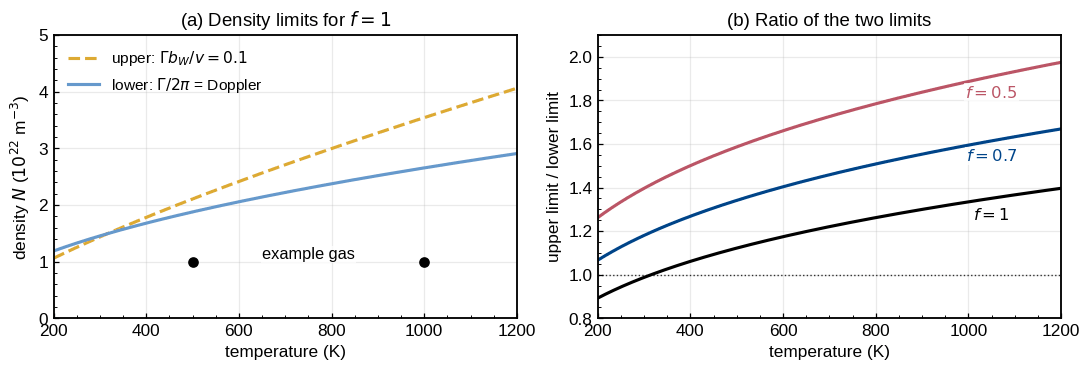

Suppose you want to test, in a hot vapour cell, that the self-broadening of a resonance line grows in proportion to the density $N$. Two demands bound the useful densities. The collisional width $\Gamma$ (full width, in angular frequency) should at least equal the Doppler width, and collisions should remain brief and binary. The second demand is expressed here by $\Gamma b_W/v \le 0.1$, a chosen tolerance, where $v$ is the mean relative speed and $b_W$ the passing distance at which the exchange of excitation becomes strong. The curves are computed for a model atom of mass 40 u with a $J=0\to1$ line at 500 nm, colliding on straight paths. Its oscillator strength $f$ is the quantity to choose.

In panel (a), a usable density lies above the solid curve and below the dashed one. To the left of their crossing, no density meets both demands.

The two limits respond differently to $f$ and to the temperature $T$. For dipole exchange, $\Gamma\propto Nf$ at any temperature, so matching the Doppler width requires

$$N_{\rm low}\propto \frac{\sqrt T}{f}.$$

Since $b_W\propto\sqrt{f/v}$, the binary condition gives

$$N_{\rm up}\propto\left(\frac{\sqrt T}{f}\right)^{3/2},\qquad \frac{N_{\rm up}}{N_{\rm low}}\propto \frac{T^{1/4}}{f^{1/2}}.$$

A weaker line therefore has the wider window. It needs more atoms to reach the Doppler width, but the density at which binary collisions fail rises faster still.

Now set the specification: the density must be variable by a factor of 1.6 within the window, and the cell may not exceed 800 K. Follow the 1.6 gridline across panel (b). Only one of the three lines reaches it within the permitted temperatures, and the crossing gives the minimum cell temperature. At a fixed ratio, $T\propto f^2$, so the $f=1$ line would need four times the temperature you have just read, far beyond the right-hand edge.

Choose $f=0.5$ and run the cell at 600 K, which leaves some margin. Panel (a) supplies the filling densities once its limits are rescaled from $f=1$. The solid curve, at about $2.05\times10^{22}\ \mathrm{m^{-3}}$, is multiplied by 2; the dashed curve, at about $2.4\times10^{22}\ \mathrm{m^{-3}}$, by $2^{3/2}$. The working range is then

$$4.1\times10^{22}\ \mathrm{m^{-3}}\lesssim N\lesssim6.8\times10^{22}\ \mathrm{m^{-3}},$$

or roughly 340 to 560 Pa from $p=Nk_{\rm B}T$. Vapour this dense also reshapes the measured spectrum through light propagation and the local field, so both belong in the fit from which $\Gamma$ is extracted.